Correlation factor for a tracer with several jump types

PREMISES AND CONVENTIONS

I follow one tracer atom and project its displacements on a fixed axis x. Jump number k has projection ξ_k, and X_n = ξ_1 + … + ξ_n. Angle brackets are averages over the stationary sequence of tracer jumps.

1. Every jump with ξ ≠ 0 belongs to one of N types. A jump of type i has ξ = σx_i, with a fixed length x_i > 0 and a sign σ = ±1. A fraction c_i of all jumps is of type i. Jumps with ξ = 0 may also occur, with fraction c_0.

2. The probabilities for the next jump depend on the last jump and on nothing earlier. This holds for a single dilute vacancy in a pure crystal: after each exchange the vacancy stands on the site that the tracer has just left.

3. After a jump of type i, the next jump is of type j and parallel in x (same sign) with probability P⁺_ij, and of type j and antiparallel with probability P⁻_ij. Both are independent of the sign of the last jump.

4. After a jump with ξ = 0, either sign is equally likely for each type of next jump.

A mirror plane x → −x through every site secures premises 3 and 4, provided that it maps each zero-projection jump onto itself. I define

T_ij = P⁺_ij − P⁻_ij,

where the first index is the earlier jump. I also require that all eigenvalues of T lie inside the unit circle. The quantity sought is

f_x = lim ⟨X_n²⟩/(n⟨ξ²⟩) for n → ∞, with ⟨ξ²⟩ = Σ_i c_i x_i².

STEP 1: HOW THE SIGN IS REMEMBERED

Let the first jump have type i and sign σ. Let V_m(j) be the probability that the jump m steps later is of type j and positive, minus the probability that it is of type j and negative. For m = 1,

V_1(j) = σ(P⁺_ij − P⁻_ij) = σT_ij.

For the next step I sum over the type k and the sign s of the jump in between. If that jump is (k, s), the signed probability of type j afterwards is sT_kj. A zero-projection jump adds nothing, by premise 4. The sum over s weights T_kj with V_m(k), so

V_{m+1}(j) = Σ_k V_m(k) T_kj.

By induction V_m(j) = σ(T^m)_ij.

STEP 2: THE CORRELATION OF TWO JUMPS

The first projection is σx_i, and the mean projection m steps later is Σ_j V_m(j)x_j. In their product σ² = 1. Averaging over the first jump gives

⟨ξ_1 ξ_{1+m}⟩ = Σ_ij c_i x_i (T^m)_ij x_j.

Initial jumps with zero projection contribute zero. With

b_i = c_i x_i / Σ_k c_k x_k²

this reads

⟨ξ_1 ξ_{1+m}⟩/⟨ξ²⟩ = b·T^m·x.

Here b stands as a row on the left and x as a column on the right. The definition also gives b·x = 1.

STEP 3: THE SUM OVER PAIRS

The square of X_n contains n diagonal terms and, for each separation m, n − m pairs counted twice. Stationarity makes all pairs of equal separation equal, hence

⟨X_n²⟩/(n⟨ξ²⟩) = 1 + (2/n) b·S_n·x, S_n = Σ_{m=1}^{n−1} (n − m)T^m.

To sum S_n, I write it as a sum of partial geometric sums:

S_n = Σ_{k=0}^{n−1} Σ_{m=1}^{k} T^m.

The power T^m occurs for k = m, …, n − 1, which is n − m times, as required. The inner sum is T(I − T^k)(I − T)⁻¹. The inverse exists because 1 is not an eigenvalue of T. Summing over k gives

S_n = nT(I − T)⁻¹ − T(I − Tⁿ)(I − T)⁻².

Since Tⁿ → 0, the second term stays bounded and vanishes after division by n. The limit is

f_x = 1 + 2 b·T(I − T)⁻¹·x.

This is the matrix result. Because b·x = 1 and T(I − T)⁻¹ = (I − T)⁻¹ − I, an equivalent form is

f_x = −1 + 2 b·(I − T)⁻¹·x.

For N = 1 the matrix is a number t and bx = 1, so

f_x = 1 + 2t/(1 − t) = (1 + t)/(1 − t).

STEP 4: BASAL DIFFUSION IN AN HCP METAL

I now take a model wiring metal with hcp structure and consider vacancy diffusion inside one grain, parallel to the basal plane. The layers alternate between positions A and B, and the in-plane spacing is a. A vacancy exchanges with each of its six basal neighbours at rate w_A and with each of its six nonbasal neighbours at rate w_B. The tracer is an atom of the same metal and has the same rates.

The x axis points to a basal neighbour. Direction k means the in-plane angle kπ/6, counted from x towards y. The basal neighbours lie in directions 0, 2, 4, 6, 8 and 10 at distance a. The nonbasal neighbours of an A site project on directions 1, 5 and 9 at distance a/√3, each direction holding one site above and one below. A B site has the same surroundings reflected in y → −y. On B sites I therefore use reflected directions, which leaves x unchanged and lets one table serve both kinds of site.

Type | Directions | x_i | Number of jumps
1 | basal 0, 6 | a | 2
2 | basal 2, 4 | a/2 | 2
3 | basal 10, 8 | a/2 | 2
4 | nonbasal 1, 5 | a/2 | 4
0 | nonbasal 9 | 0 | 2

In each pair the first direction has positive x. Types 2 and 3 have equal length but different surroundings: a type 2 site touches nonbasal sites of type 4, while a type 3 site touches those of type 0. They must stay separate. The mirror x → −x passes through every site and maps the zero-projection jumps onto themselves, so premises 3 and 4 hold.

The probabilities that the next vacancy jump takes one given basal or one given nonbasal path are

p = w_A/[6(w_A + w_B)], q = w_B/[6(w_A + w_B)], p + q = 1/6.

In equilibrium all sites around the tracer are equally likely to hold a vacancy, so tracer jumps occur in proportion to their rates:

c_1 = c_2 = c_3 = 2p, c_4 = 4q, c_0 = 2q.

It follows that ⟨ξ²⟩ = a²(3p + q).

The model needs one closing premise. I follow the vacancy while it stays on the twelve neighbour sites of the tracer. Once it leaves this shell, I take the next tracer jump to be equally likely in all directions related by the symmetry of the tracer site. Such a jump has zero mean projection and adds nothing to T.

STEP 5: THE MATRIX T FOR THE SHELL

Let the vacancy stand on the positive-x site of type i. Let G_ij be the probability that it next moves the tracer by a positive jump of type j, minus that for a negative one, before it leaves the shell. The tracer moves towards the vacancy. I split according to the first vacancy jump:

G_1j = pδ_1j + pG_2j + pG_3j + 2qG_4j
G_2j = pδ_2j + pG_1j − pG_2j + 2qG_4j
G_3j = pδ_3j + pG_1j − pG_3j
G_4j = qδ_4j + qG_1j + qG_2j − pG_4j

The first term in each line is the exchange with the tracer. A minus sign marks a move to the mirror-image site at negative x. From site 3 the vacancy can also reach the two nonbasal sites in direction 9, and from site 4 it can reach one of them. These lie on the mirror plane and contribute zero.

After a positive tracer jump the vacancy is behind the tracer, at negative x. A jump in direction 0 leaves it in direction 6, which is type 1. A jump in direction 2 leaves it in direction 8, which is type 3, and a jump in direction 10 leaves it in direction 4, which is type 2. A nonbasal jump in direction 1 leads from A to B. The vacancy is then in direction 7, which the reflection turns into direction 5, type 4. Therefore

T_1j = −G_1j, T_2j = −G_3j, T_3j = −G_2j, T_4j = −G_4j.

The absolute values in a row of T add up to at most the probability that the vacancy exchanges with the tracer before leaving the shell. From every shell site at least three basal jumps lead out, so for w_A > 0 this probability is below 1. All eigenvalues of T then lie inside the unit circle, as required.

STEP 6: SOLUTION IN CLOSED FORM

I measure lengths in units of a. Let u = (I − T)⁻¹x and h = Gu. The relation u = x + Tu gives

u_1 = 1 − h_1, u_2 = 1/2 − h_3, u_3 = 1/2 − h_2, u_4 = 1/2 − h_4.

Multiplying the equations for G by u gives

h_1 = p(1 − h_1) + ph_2 + ph_3 + 2qh_4
h_2 = p(1/2 − h_3) + ph_1 − ph_2 + 2qh_4
h_3 = p(1/2 − h_2) + ph_1 − ph_3
h_4 = q(1/2 − h_4) + qh_1 + qh_2 − ph_4

Let s = h_1 + h_2 and d = h_1 − h_2. The difference of the first two lines, and the third line, become

(1 + 2p)d − 2ph_3 = p/2
(1 + p)h_3 − pd = p/2

The determinant of this pair is (1 + 2p)(1 + p) − 2p² = 1 + 3p, which is positive. The unique solution is d = h_3 = p/2, as substitution confirms.

The sum of the first two lines is s = 3p/2 + 4qh_4. With p + q = 1/6 the fourth line is (7/6)h_4 = q(1/2 + s). Eliminating h_4 gives

s = (21p + 24q²)/(14 − 48q²).

From f_x = −1 + 2b·u and b·x = 1,

f_x = 1 − 2(2ph_1 + ph_2 + ph_3 + 2qh_4)/(3p + q).

I insert h_1 = s/2 + p/4, h_2 = s/2 − p/4, h_3 = p/2 and 2qh_4 = s/2 − 3p/4. The bracket becomes (1 + 3p)s/2 − 3p(1 − p)/4, and so

f_x = 1 − [(1 + 3p)s − (3/2)p(1 − p)]/(3p + q).

Check 1. For w_B = 0 the vacancy stays in one layer, with p = 1/6, q = 0 and s = 1/4. The formula gives f_x = 2/3. The matrix form agrees: the vector (1, 1/2, 1/2) is then an eigenvector of T with eigenvalue −1/5, and (1 − 1/5)/(1 + 1/5) = 2/3.

Check 2. The threefold axis through the tracer site requires f_y = f_x. For y I keep all nine projected directions as separate states and merge the sites above and below the layer. Each nonbasal jump changes the sign that relates the local y to the fixed y, so the corresponding rows of the transition matrix take a factor −1. The same pair sum then gives f_y, which I evaluate below.

NUMERICAL ILLUSTRATION

I set the temperature to 600 K. I assume equal prefactors for the two kinds of vacancy jump and an assumed nonbasal barrier that is higher by 0.05 eV. Then

w_B/w_A = exp(−ΔE/k_BT) = 0.380, p = 0.121, q = 0.0459.

The matrix T, with rows for the earlier jump and columns for the next one, is

Earlier | Next 1 | Next 2 | Next 3 | Next 4
1 | -0.1246 | -0.0139 | -0.0134 | -0.0043
2 | -0.0134 | -0.0015 | -0.1092 | -0.0005
3 | -0.0139 | -0.1097 | -0.0015 | -0.0038
4 | -0.0057 | -0.0051 | -0.0006 | -0.0413

The weights are ab = (0.592, 0.296, 0.296, 0.225). The matrix formula gives

f_x = 0.7691,

and the closed form gives 0.7691. The nine-state calculation along y gives f_y = 0.7691, equal to f_x as the symmetry demands. The value lies above the single-layer value 2/3 and below 1.

The plot below shows the closed form for f_x against w_B/w_A, the only parameter on which it depends, with the model metal's ratio of 0.380 and the single-layer value 2/3 marked. As nonbasal jumps become more frequent, f_x rises from near the single-layer value to a maximum at w_B > w_A, then falls again when they dominate.

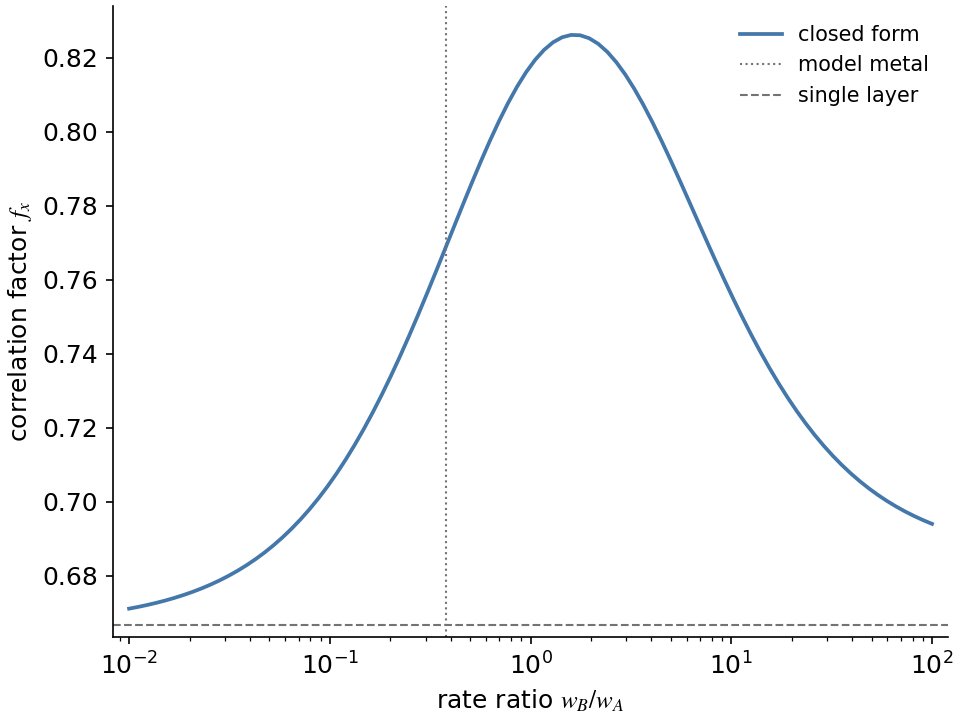

For the diffusion coefficient I use D_x = f_x Γ⟨ξ²⟩/2, where Γ is the number of tracer jumps per unit time. With a vacancy site fraction c_v, Γ = 6c_v(w_A + w_B), and therefore

D_x = f_x c_v a²(3w_A + w_B)/2.

With the assumed values a = 0.27 nm, w_A = 10⁹ s⁻¹ and c_v = 10⁻⁷, the model metal has a basal tracer diffusion coefficient

D_x = 9.48 × 10⁻¹⁸ m²/s.

Without correlation, f_x = 1, the same rates would give 1.23 × 10⁻¹⁷ m²/s.